# ENDOR frequencies and hyperfine enhancement of the rf field

## Statement

An electron spin $S=1/2$ with an isotropic $g$ factor is coupled to a nuclear spin $I=1/2$ by a symmetric hyperfine tensor $\mathsf A$, given in frequency units. A static field $B_0$ lies along the unit vector $\mathbf z$. A linearly polarised rf field of amplitude $B_2$ lies along a unit vector $\mathbf u\perp\mathbf z$. With dimensionless spin operators,

$$\frac{H}{h}=(\mathbf z+\varepsilon\mathbf u)\cdot(\nu_S\mathbf S+\nu_I\mathbf I)+\mathbf S\cdot\mathsf A\,\mathbf I,\qquad \varepsilon=\frac{B_2}{B_0}\cos 2\pi\nu_{\rm rf}t. \tag{1}$$

Here $\nu_S=g\mu_BB_0/h>0$. The nuclear Zeeman frequency $\nu_I=-\gamma_nB_0/2\pi$ is signed and is negative for a positive gyromagnetic ratio $\gamma_n$.

An electron-nuclear double resonance (ENDOR) transition connects the two eigenstates $|i\rangle$, $|f\rangle$ of the static Hamiltonian that belong to one electron manifold, $m_S=\pm1/2$. The enhancement factor $E$ is its rf matrix element divided by that of the bare nucleus:

$$E=\frac{\left|\langle f|\,\nu_S\,\mathbf u\cdot\mathbf S+\nu_I\,\mathbf u\cdot\mathbf I\,|i\rangle\right|}{|\nu_I|/2}. \tag{2}$$

Define $\mathsf K=\nu_I\mathsf 1+m_S\mathsf A$. The premises are that $\nu_S$ is much larger than $|\nu_I|$, $\nu_{\rm rf}$ and all $|A_{jk}|$, that $B_2\ll B_0$, and that $\nu_I$ and $\mathsf K\mathbf z$ are nonzero. To leading order in $1/\nu_S$,

$$\nu_{\rm ENDOR}=|\mathsf K\mathbf z|,\qquad E=\frac{|\mathsf K\mathbf z\times\mathsf K\mathbf u|}{|\nu_I|\,|\mathsf K\mathbf z|}. \tag{3}$$

If $x,y,z$ are principal axes of $\mathsf A$, write $K_j=\nu_I+m_SA_j$ and $\mathbf u=(\cos\varphi,\sin\varphi,0)$. Then

$$\nu_{\rm ENDOR}=|K_z|,\qquad E=\frac{\sqrt{K_x^2\cos^2\varphi+K_y^2\sin^2\varphi}}{|\nu_I|}. \tag{4}$$

For an isotropic coupling, $\mathsf A=a\mathsf 1$,

$$\nu_{\rm ENDOR}=|\nu_I+m_Sa|,\qquad E=\left|1+\frac{m_Sa}{\nu_I}\right|=\frac{\nu_{\rm ENDOR}}{|\nu_I|}. \tag{5}$$

## Model system

The example is a model of the $^{31}$P donor in silicon with the given isotropic coupling $a$ = 117.5 MHz in a field $B_0$ = 0.35 T. The values $g$ = 2 and $\gamma_n/2\pi$ = 17 MHz/T are assumed. They give $\nu_S$ = 9.80 GHz (X band) and $\nu_I$ = −5.95 MHz.

To make the coupling anisotropic, an axial part with an assumed strength $T$ = 10 MHz is added along a unit vector $\mathbf d$. The principal values are then $A_\parallel=a+2T$ = 137.5 MHz and $A_\perp=a-T$ = 107.5 MHz. All numerical results below belong to this model.

## A wrong attempt

**The following argument is wrong: it carries the scalar result (5) over to an anisotropic tensor.**

Put the static field along a principal axis $z$. Without rf, replace $\mathbf S$ by $m_S\mathbf z$. The nuclear Hamiltonian in the manifold $m_S$ is

$$H_n/h=(\nu_I+m_SA_z)\,I_z. \tag{W1}$$

This has the isotropic form with $A_z$ in place of $a$. With rf, the electron spin follows the tilting field. Let the hyperfine field tilt through the same angle, so that

$$H_n/h=(\nu_I+m_SA_z)\,(\mathbf z+\varepsilon\mathbf u)\cdot\mathbf I. \tag{W2}$$

Dividing the coefficient of $\varepsilon\,\mathbf u\cdot\mathbf I$ by its bare value $\nu_I$ gives

$$E_{\rm wrong}=\left|1+\frac{m_SA_z}{\nu_I}\right|=\frac{\nu_{\rm ENDOR}}{|\nu_I|}. \tag{W3}$$

For $\mathbf z\parallel\mathbf d$ and $m_S=+1/2$, the model has its line at 62.8 MHz, and the attempt yields the wrong answer $E_{\rm wrong}$ = 10.55.

## The symptom

Equation (W3) fails in a limit that can be solved by inspection. Set $A_x=A_y=0$. The static Hamiltonian becomes $\nu_SS_z+\nu_II_z+A_zS_zI_z$, whose eigenstates are the products $|m_S,m_I\rangle$. The operator $\mathbf u\cdot\mathbf S$ changes $m_S$, so it has no matrix element within a manifold. Definition (2) then gives $E=1$ for every $A_z$, whereas (W3) still gives 10.55 for $A_z=A_\parallel$ and $m_S=+1/2$.

Equation (W3) also lacks the rf direction. Let $E_4$ denote the value of (2) obtained by numerical diagonalisation of the static four-level Hamiltonian. For $\mathbf z\perp\mathbf d$ and $m_S=+1/2$, the model gives $E_4$ = 10.55 with $\mathbf u\parallel\mathbf d$ and $E_4$ = 8.03 with $\mathbf u\perp\mathbf d$. Turning the rf field about $\mathbf z$ leaves the static Hamiltonian, and hence the line position, unchanged. One line thus has different enhancements, which no choice of a scalar in (5) can reproduce.

## The faulty line

Line (W1) is correct to leading order, and the fault is in **(W2)**. An electron spin quantised along $\mathbf n$ produces the nuclear term $m_S(\mathsf A\mathbf n)\cdot\mathbf I$. For $\mathbf n=\mathbf z+\varepsilon\mathbf u$,

$$\mathsf A\mathbf n=A_z\mathbf z+\varepsilon\,\mathsf A\mathbf u,$$

but (W2) uses $A_z\mathbf z+\varepsilon A_z\mathbf u$. The lost term is

$$m_S\,\varepsilon\,\big[(\mathsf A-A_z\mathsf 1)\mathbf u\big]\cdot\mathbf I.$$

It vanishes at $\varepsilon=0$, so the line position comes out right. It is of first order in $\varepsilon$, like the drive that was kept, so it enters $E$ however weak the rf field is.

## The mended derivation

**Electron motion.** The total field points along

$$\mathbf n=\frac{\mathbf z+\varepsilon\mathbf u}{\sqrt{1+\varepsilon^2}}=\mathbf z+\varepsilon\mathbf u+O(\varepsilon^2),$$

which is $\mathbf z$ rotated about $\mathbf z\times\mathbf u$ by the angle $\beta=\arctan\varepsilon$. Transforming the electron spin to a frame that follows $\mathbf n$ adds the term $-(\dot\beta/2\pi)(\mathbf z\times\mathbf u)\cdot\mathbf S$ to $H/h$. Its coefficient is at most $(B_2/B_0)\nu_{\rm rf}$ in magnitude.

This term and the hyperfine terms containing electron spin components perpendicular to $\mathbf n$ change $m_S$. They connect manifolds separated by $\nu_S$ and therefore act within a manifold from second order on, with a factor $1/\nu_S$. At leading order they drop out, and $\mathbf S$ is replaced by $m_S\mathbf n$.

**Nuclear Hamiltonian.** The electron Zeeman energy is the same for both nuclear states of a manifold and can be omitted. To first order in $\varepsilon$, the remainder of (1) is

$$\frac{H_n}{h}=\big[\nu_I(\mathbf z+\varepsilon\mathbf u)+m_S\mathsf A\mathbf n\big]\cdot\mathbf I=(\mathsf K\mathbf z+\varepsilon\,\mathsf K\mathbf u)\cdot\mathbf I. \tag{6}$$

The static part quantises the nucleus along $\mathbf k=\mathsf K\mathbf z/|\mathsf K\mathbf z|$, with levels $\pm|\mathsf K\mathbf z|/2$. Their separation is the frequency in (3).

**Transition matrix element.** The component of $\mathsf K\mathbf u$ along $\mathbf k$ is diagonal in these states. The perpendicular component connects them:

$$\left|\langle f|(\mathsf K\mathbf u)\cdot\mathbf I|i\rangle\right|=\tfrac12\,|\mathbf k\times\mathsf K\mathbf u|.$$

Division by $|\nu_I|/2$ proves the enhancement in (3). In principal axes, $\mathbf k=\pm\mathbf z$ and $\mathsf K\mathbf u=(K_x\cos\varphi,K_y\sin\varphi,0)$, which gives (4). In this geometry the principal value along the static field sets the frequency, and the two transverse values set the enhancement. Setting all three equal to $a$ gives (5).

**Nutation.** Suppose that $(B_2/B_0)|\mathsf K\mathbf u|\ll\nu_{\rm ENDOR}$, so that the rotating-wave approximation applies to (6). The co-rotating half of the linear field then drives the resonant transition at the nutation frequency

$$\nu_{\rm nut}=\frac{B_2}{2B_0}\,|\nu_I|\,E=\frac{|\gamma_n|B_2}{4\pi}\,E. \tag{7}$$

A pulse of length $t_p$ transfers the population with probability $\sin^2(\pi\nu_{\rm nut}t_p)$, so a $\pi$ pulse lasts $1/(2\nu_{\rm nut})$.

## Size of the error

For the isotropic donor model, $T=0$, equations (W3) and (5) coincide. The $m_S=+1/2$ line lies at 52.8 MHz with $E$ = 8.87, and the $m_S=-1/2$ line at 64.7 MHz with $E$ = 10.87.

For the axial model, put $K_\parallel=\nu_I+m_SA_\parallel$ and $K_\perp=\nu_I+m_SA_\perp$. In each manifold of the model these have the same sign, and they differ by $3m_ST$. By (4), the relative error $\delta=E_{\rm wrong}/E-1$ is

$$\delta=\frac{3m_ST}{K_\perp}\quad(\mathbf z\parallel\mathbf d),\qquad \delta=-\frac{3m_ST}{K_\parallel}\quad(\mathbf u\parallel\mathbf d). \tag{8}$$

It vanishes when both fields are perpendicular to $\mathbf d$, because both then sample $A_\perp$. To first order in $T$, the two errors in (8) have the magnitude 2.8 % per MHz of $T$ for $m_S=+1/2$. At $T$ = 10 MHz the values are as follows, with $\nu_{\rm ENDOR}$ and $E$ from (4).

| Geometry | $m_S$ | $\nu_{\rm ENDOR}$ (MHz) | $E_{\rm wrong}$ | $E$ | $E_4$ | $\delta$ (%) |
|---|---|---|---|---|---|---|
| $\mathbf z\parallel\mathbf d$ | $+1/2$ | 62.8 | 10.55 | 8.03 | 8.03 | 31.4 |
| $\mathbf z\parallel\mathbf d$ | $-1/2$ | 74.7 | 12.55 | 10.03 | 10.03 | 25.1 |
| $\mathbf u\parallel\mathbf d$ | $+1/2$ | 47.8 | 8.03 | 10.55 | 10.55 | -23.9 |
| $\mathbf u\parallel\mathbf d$ | $-1/2$ | 59.7 | 10.03 | 12.55 | 12.55 | -20.1 |
| $\mathbf z,\mathbf u\perp\mathbf d$ | $+1/2$ | 47.8 | 8.03 | 8.03 | 8.03 | 0 |
| $\mathbf z,\mathbf u\perp\mathbf d$ | $-1/2$ | 59.7 | 10.03 | 10.03 | 10.03 | 0 |

The four-level value $E_4$ agrees with $E$ to better than 1 % in every row. The scalar formula overestimates the enhancement when the static field lies along $\mathbf d$ and underestimates it when the rf field does.

How does the scalar formula fare between these principal geometries? The plot compares $E$ from (3) with $E_{\rm wrong}=\nu_{\rm ENDOR}/|\nu_I|$ as the angle $\theta$ between $\mathbf z$ and $\mathbf d$ is varied, for $m_S=+1/2$, $T$ = 10 MHz and $B_0$ = 0.35 T. While $E_{\rm wrong}$ falls from 10.55 to 8.03, the true enhancement rises between the same two values for $\mathbf u$ in the plane of $\mathbf z$ and $\mathbf d$, and stays at 8.03 for $\mathbf u$ normal to that plane.

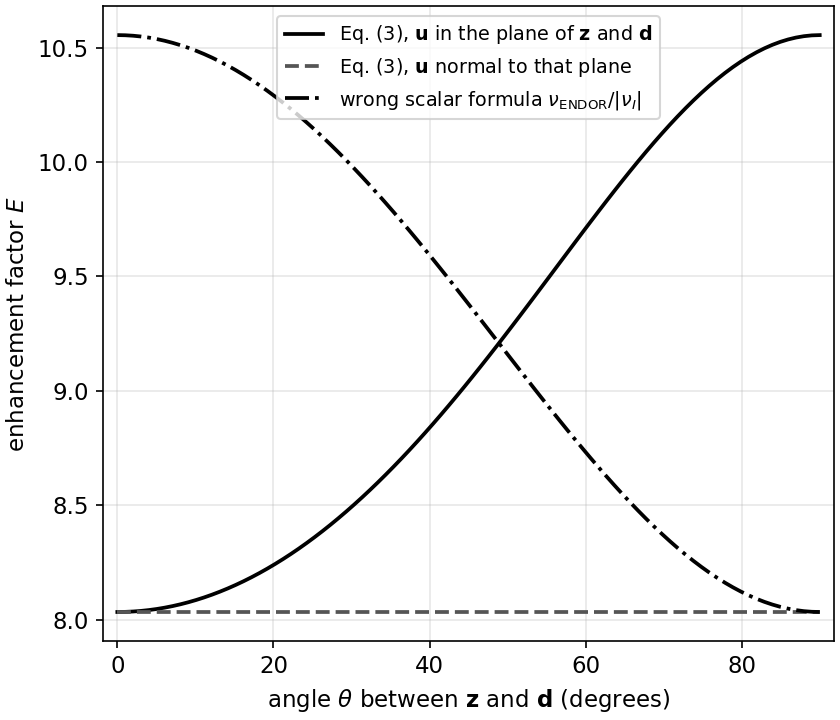

For $B_2$ = 1 mT, $\mathbf z\parallel\mathbf d$ and $m_S=+1/2$, equation (7) requires a $\pi$ pulse of 7.32 µs. The wrong enhancement prescribes 5.57 µs. That pulse turns the nuclear spin through 137 degrees and transfers 86.6 % of the population.